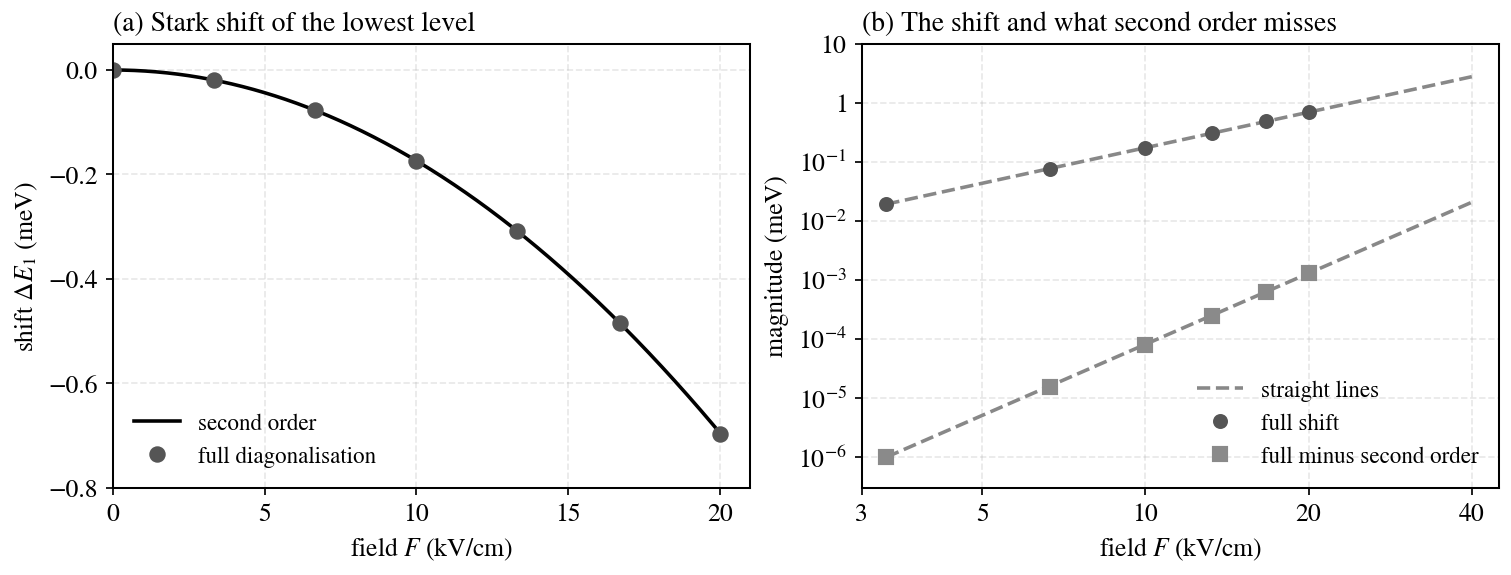

Start on the left, with the black curve. It leaves zero field flat, then bends down. This is the lowest electron level of a semiconductor quantum well, a symmetric staircase of layers, computed on a grid with an electric field $F$ across the layers. The field first has to pull the electron off centre, by a distance proportional to $F$. Only a displaced electron gains energy from the field, so the gain goes as field times displacement: $F^2$.

The curve is second-order perturbation theory, built entirely from the states at zero field. The circles come from solving the full problem again at each field. In this panel you can't separate the two, so let's go to the right, where both axes are logarithmic and a power law becomes a straight line whose slope is the power.

The circles up here are the size of the same shift. The squares below are what remains when second order is subtracted from the full answer. Follow the squares from 10 to 20 kV/cm. They climb by a little more than one decade, while the circles over the same stretch climb by a factor of four. Doubling the field multiplies the remainder by about sixteen, and sixteen is $2^4$.

Why does the power jump from two to four? Reverse the field, and you have the mirror image of the same problem. The well is its own mirror image, so the energy can't change. Every odd power of $F$ is forbidden, and the first correction to $F^2$ is $F^4$. The lower dashed line has that slope built in and is pinned to the last square only. The other squares were free to miss it.

Now put the two lines to work. Their vertical distance tells you how good second order is, and it closes towards the right. The remainder grows as $F^4$ and the shift as $F^2$, so the relative error grows as $F^2$. One reading therefore calibrates the whole range. Take the square at 20 kV/cm, divide it by the circle above it, and you get roughly 0.19 %.

Suppose your experiment can tolerate an error of 0.1 %. How far may you trust the simple formula?

$$F \approx 20\ \text{kV/cm}\times\sqrt{\frac{0.1}{0.19}} \approx 14.5\ \text{kV/cm}$$

That falls between two of the computed fields. Divide square by circle at each neighbour, and you'll find one on the safe side of your limit and one beyond it.

Next, a field where nobody has run the full calculation: 40 kV/cm. Multiply your circle at 20 by four and your square by sixteen. You should land on the free ends of the two dashed lines. The relative error has grown fourfold, to about three quarters of a percent. This is a forecast: it assumes that the $F^6$ term is still small. It also concerns a well closed off by hard walls at its outer ends, so it leaves out any electron that leaks away through the tilted barrier.

One more case, for which you need no computer. Replace the staircase by a perfect parabola, with the same electron mass everywhere. Adding a uniform field to a parabola gives the same parabola, moved sideways and lowered by an amount exactly proportional to $F^2$. What happens to this right-hand panel? The circles still follow a line of slope two. The squares are gone, because there is nothing left to subtract. So the upper line tells you how easily the electron is displaced, and the lower one exists only because our well is not that ideal parabola.

A run of the calculation behind this needed 0.02 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
